# How many numbers does a magnetic quartet need?

In a cubic crystal field, a $J=5/2$ ion such as Ce³⁺ has a fourfold level, $\Gamma_8$, which is often modelled as an effective spin 3/2. Cubic symmetry allows its moment two independent parts:

$$n\cdot J = a\,n\cdot S + b\,n\cdot O,\qquad O_i=S_i^3-\tfrac{41}{20}S_i .$$

Here $n$ is the field direction and $S$ the effective spin. Projecting $J$ onto the quartet gives $a=-1$ and $b=-10/9$. A model that stores only $a$ predicts levels at $\pm1.5$ and $\pm0.5$ for every field direction.

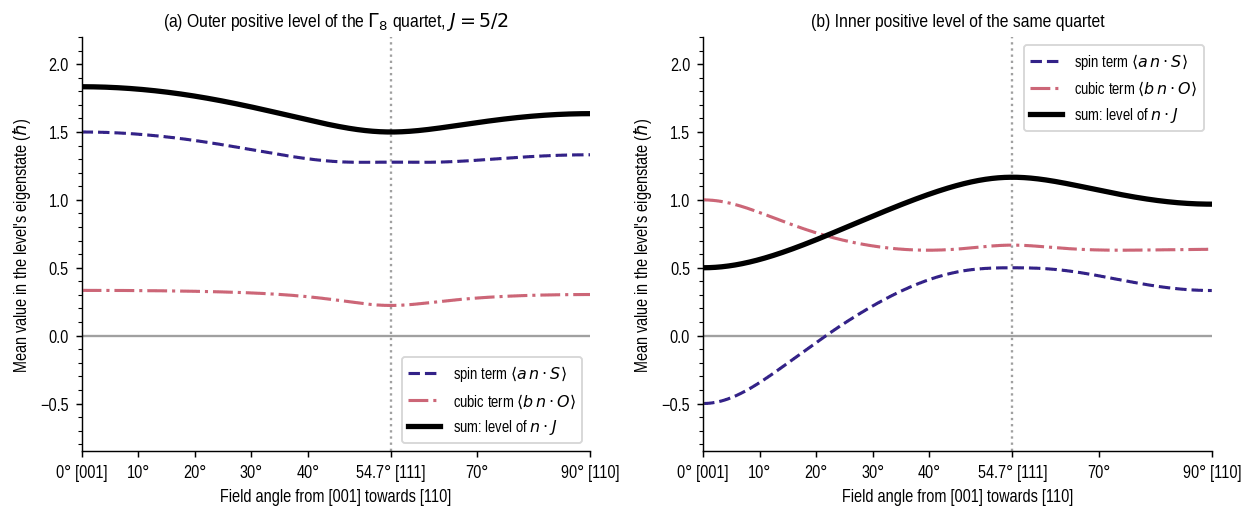

## Where the second number counts

In (a), the salmon curve supplies roughly a sixth of the black one: a correction. In (b), it supplies more than half at every angle. Find where the dashed curve passes through zero: for that field direction, the cubic term carries the whole level.

This matters when choosing what to measure. On the dotted line in (a), the black curve sits exactly at the one-number prediction, although the salmon curve is not zero. An experiment that followed only this level along [111] would report that $a$ suffices. Follow the same line into (b), and the black curve stands at more than twice the predicted 0.5.

Along [001], the inner level does agree with 0.5, but its spin term has the opposite sign. The one-number model gets the energy right and assigns it to the wrong state: $m=-1/2$ instead of $m=+1/2$.

## What can be neglected

The curves hold to first order in the field, without mixing with the neighbouring $\Gamma_7$ doublet. Let $h$ be the Zeeman energy per unit of $n\cdot J$. In a model with a $\Gamma_7$–$\Gamma_8$ gap of $200h$, mixing shifts the levels by at most about 1% along the three marked crystal directions. This relative shift grows in proportion to $h$/gap. At a gap of $20h$, the outer level along [001] would shift by about 6%, already a third of what the cubic term contributes there.